# Spectral closure criterion for random nanotopography

Two silicon wafers carry CMP-planarized deposited oxide and face each other for direct bonding. Before loading, the gap between them varies by $h(\mathbf r)$ about its mean. Full closure means that elastic deformation removes $h$ everywhere. The question is whether the adhesion energy can pay for this deformation.

## Premises and conventions

- Each wafer is a linear elastic, isotropic plate of thickness $t$ with a traction-free back. The oxide is given the elastic constants of the silicon beneath it.
- Slopes are small and the bonding surfaces are frictionless, so they transmit normal traction but no shear.
- The gap is statistically homogeneous and isotropic, with zero-mean variation $h$ and variance $\sigma^2=\langle h^2\rangle$. The area is large enough for area averages to equal ensemble averages.
- The power spectrum $C(k)$ is defined by
$$\langle h(\mathbf r)h(0)\rangle=\int C(k)\,e^{i\mathbf k\cdot\mathbf r}\,d^2k,\qquad \int C(k)\,d^2k=\sigma^2 .$$
- $W$ is the energy released per unit area when the two surfaces join. $U$ is the elastic energy per unit area stored in both wafers at full closure.
- Rigid translation stores no elastic energy, so removing the mean gap adds nothing to $U$.

## Stiffness of one wafer

Load the surface $z=0$ with a pressure $p\cos kx$, where $z$ points into the wafer. The surface stiffness $S(k)$ is the pressure amplitude divided by the inward displacement amplitude $w_0$.

Use the plane-strain stress function $f(z)\cos kx$, so that
$$\sigma_{zz}=-k^2f\cos kx,\quad \sigma_{xz}=kf'\sin kx,\quad \sigma_{xx}=f''\cos kx .$$
The boundary conditions are $f(0)=p/k^2$, $f'(0)=0$ and $f(t)=f'(t)=0$. Let $u_x$ and $w$ be the displacements along $x$ and $z$. The definition of shear strain gives
$$\frac{\partial^2 w}{\partial x^2}=\frac{\partial(2\varepsilon_{xz})}{\partial x}-\frac{\partial\varepsilon_{xx}}{\partial z}.$$
At $z=0$ the terms containing $f'$ vanish. With $E^*=E/(1-\nu^2)$, this leaves $w_0=f'''(0)/(k^2E^*)$, and hence
$$S(k)=E^*k^4\,\frac{f(0)}{f'''(0)} .$$

Write $s=kz$ and $x=kt$ from here on. The biharmonic solution that meets all four conditions is
$$\frac{f}{f(0)}=\cosh s-a(\sinh s-s\cosh s)-b\,s\sinh s,$$
$$a=\frac{\sinh x\cosh x+x}{\sinh^2x-x^2},\qquad b=\frac{\sinh^2x}{\sinh^2x-x^2}.$$
Its third derivative at the surface is $f'''(0)=2ak^3f(0)$. Therefore
$$S(k)=\frac{E^*k}{2}\,g(kt),\qquad g(x)=\frac{\sinh^2x-x^2}{\sinh x\cosh x+x}.$$

The two limits show how strongly the stiffness depends on wavelength:

- For $kt\to0$, $g\to(kt)^3/6$ and $S\to\tfrac12E^*k\,(kt)^3/6$. The wafer bends as a plate.
- For $kt\to\infty$, $g\to1$ and $S\to E^*k/2$. The wafer responds as a half-space.

Halving the wavelength doubles $k$. The stiffness, which is proportional to $k^4$ in the first limit, then doubles four times over; in the second limit it doubles once.

## Two wafers and one wave

Let $u_1$ and $u_2$ be the amplitudes with which the surfaces move toward each other. Closure of a gap wave of amplitude $A$ requires $u_1+u_2=A$. Equal and opposite tractions require $S_1u_1=S_2u_2$. The traction amplitude is then $S_sA$, with
$$S_s=\frac{S_1S_2}{S_1+S_2}.$$
For identical wafers $S_s=S/2=E^*k\,g(kt)/4$. The traction grows linearly during closure, so the stored energy is half the area average of traction times gap. A single wave has variance $A^2/2$, and its closure energy is
$$U_{\text{one wave}}=\tfrac12S_s(k)\,\frac{A^2}{2}.$$

## Data for the example

The compiled values of Oses 2018 for silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The isotropic model uses their Voigt averages:
$$\kappa=\frac{C_{11}+2C_{12}}{3},\quad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad E^*=\frac{4\mu(3\kappa+\mu)}{3\kappa+4\mu}.$$
Here $\kappa$ is the bulk modulus and $\mu$ the shear modulus.
This gives $E^*=$ 174 GPa. Each wafer is 775 µm thick, and the assumed adhesion energy is $W=$ 0.1 J/m².

The specified model gap is the sum of two uncorrelated random components. Each has the correlation function $\sigma_j^2e^{-r^2/\ell_j^2}$:

- long component: rms height 60 nm, correlation length 10 mm;
- fine component: rms height 20 nm, correlation length 0.1 mm.

The variances add, so the total rms height is $\sigma=$ 63.2 nm.

## Wrong attempt: a limit on rms height alone

**This attempt is wrong, and so is its verdict.**

A pilot calculation treats a single gap wave of wavelength $\lambda_p=$ 10 mm, with wave number $k_p=2\pi/\lambda_p$. The attempt then argues as follows.

- First line: a wave of variance $\sigma^2$ costs $\tfrac12S_s(k_p)\sigma^2$.
- Second line: the product gap has variance $\sigma^2$, so it costs
$$U_{\text{rms}}=\tfrac12S_s(k_p)\,\sigma^2 .$$
- Third line: closure pays if $U_{\text{rms}}<W$, which gives an rms limit for every gap:
$$\sigma_{\max}=\sqrt{\frac{2W}{S_s(k_p)}} .$$

The numbers are $U_{\text{rms}}=$ 0.00100 J/m² and $\sigma_{\max}=$ 632 nm. The product gap has an rms height of 63.2 nm and lies below the limit. The attempt concludes that the fully closed state has a lower energy than the open state.

## The symptom

Repeat the attempt with a pilot wave of wavelength 0.3 mm. The wafers, the adhesion energy and the product gap stay the same.

| Pilot wavelength (mm) | $\sigma_{\max}$ (nm) | $U_{\text{rms}}$ (J/m²) | Verdict on the same gap |
|---|---|---|---|
| 10 | 632 | 0.00100 | closure pays |
| 0.3 | 14.8 | 1.82 | closure does not pay |

The energy needed to close a given gap cannot depend on a wave chosen for a separate pilot calculation. Yet the verdict flips with that choice. A property of the pilot has entered the result, while the corresponding property of the product gap is missing.

## The faulty line

The first line is correct for a single wave. **The second line is the faulty one.** It assigns the stiffness at $k_p$ to the whole variance, although the variance is spread over many wave numbers with different stiffnesses.

The rms height is the square root of $\int C\,d^2k$, an integral that gives every wave number the same weight. Two gaps can share this integral and differ in how $C$ is distributed. The closure energy depends on that distribution because $S_s$ varies with $k$.

## Mended derivation

Write the gap as a sum of waves with distinct wave vectors, no two of which are opposite:
$$h(\mathbf r)=\sum_nA_n\cos(\mathbf k_n\cdot\mathbf r+\varphi_n).$$
By linearity, the closing traction is
$$p(\mathbf r)=\sum_nS_s(k_n)A_n\cos(\mathbf k_n\cdot\mathbf r+\varphi_n).$$
In the area average of $p\,h$, products of different waves vanish. Each product of a wave with itself contributes a factor of one half:
$$U=\tfrac12\langle p\,h\rangle=\tfrac12\sum_nS_s(k_n)\,\frac{A_n^2}{2}.$$
The factor $A_n^2/2$ is the variance carried by wave $n$. In the continuous spectrum this variance is shared equally between $\mathbf k$ and $-\mathbf k$, where $S_s$ has the same value. The sum becomes
$$\boxed{U=\tfrac12\int S_s(k)\,C(k)\,d^2k}$$

Relative to the open, unloaded state, the fully closed state has energy $U-W$ per unit area. If $U>W$, the open state has the lower energy, so full contact cannot be the global minimum. Hence
$$\boxed{\text{full contact is globally favored only if }U<W.}$$
This condition is necessary. It compares the closed state with the open state and leaves partly closed states out of the comparison.

The mended result also shows when an rms limit is justified. If every gap under comparison has the same normalized spectrum $C/\sigma^2$, then
$$U=\tfrac12\bar S\sigma^2,\qquad \bar S=\frac{\int S_sC\,d^2k}{\int C\,d^2k},$$
with the same $\bar S$ for all of them. The limit is then $\sqrt{2W/\bar S}$, and it belongs to that spectral shape.

## The example evaluated correctly

The spectrum of one component follows from its correlation function:
$$C_j(k)=\frac{\sigma_j^2\ell_j^2}{4\pi}\,e^{-k^2\ell_j^2/4}.$$
Insert $S_s=E^*k\,g(kt)/4$, use $d^2k=2\pi k\,dk$, and substitute $q=k\ell_j$:
$$U_j=\frac12\,\frac{E^*\sigma_j^2}{8\,\ell_j}\int_0^\infty q^2e^{-q^2/4}\,g\!\left(\frac{qt}{\ell_j}\right)dq .$$
The spectra of uncorrelated components add, and so do their closure energies.

| Component | Share of variance (%) | $\bar S_j$ (Pa/m) | $U_j$ (J/m²) | Share of energy (%) |
|---|---|---|---|---|
| long | 90 | 1.06 × 10¹⁰ | 1.92 × 10⁻⁵ | 0.0125 |
| fine | 10 | 7.69 × 10¹⁴ | 0.154 | 100 |

The limiting stiffnesses provide a check:

- The bending limit gives $U_j=2E^*t^3\sigma_j^2/(3\ell_j^4)$. For the long component this is 1.94 × 10⁻⁵ J/m².
- The half-space limit gives $U_j=\sqrt\pi\,E^*\sigma_j^2/(8\ell_j)$. For the fine component this is 0.154 J/m².

The total is $U=$ 0.154 J/m², which exceeds $W=$ 0.1 J/m². **Full closure is not globally favored for this model gap.**

Weighting the spectrum $C(k)$ with the stiffness $S_s(k)$ is the step that turns variance into closure energy. The plot shows how each is distributed over $\ln k$, as a share of its own total, for wafers 775 µm thick and components with rms heights of 60 nm and 20 nm and correlation lengths of 10 mm and 0.1 mm, respectively. Most of the variance lies in the peak at small $k$, whereas the visible energy peak lies at large $k$, where the variance has only a low second peak.

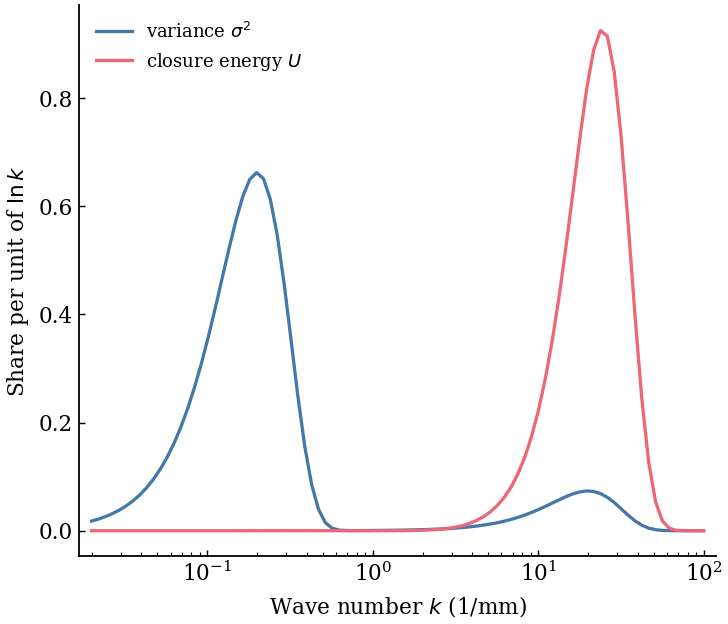

## Size of the error

With the 10 mm pilot, the rms rule gives 0.00100 J/m² instead of 0.154 J/m². It underestimates the closure energy by a factor of 153 and reverses the verdict.

With the 0.3 mm pilot, the rule overestimates the energy by a factor of 11.8. Its negative verdict agrees with the correct one, but its energy is still wrong. The rms rule can therefore err in either direction.

The component table shows what to change. The long component carries most of the variance, while the fine component carries most of the energy. Removing the long component entirely would lower the rms height from 63.2 nm to 20 nm, yet $U$ would still exceed $W$.

If the long component and both correlation lengths stay fixed, the condition $U<W$ limits the fine component to
$$\sigma_{\text{fine}}<\sqrt{\frac{2(W-U_{\text{long}})}{\bar S_{\text{fine}}}} .$$
This limit is 16.1 nm, compared with the specified 20 nm. In this model, the planarization step has to reduce the fine component to meet the closure condition.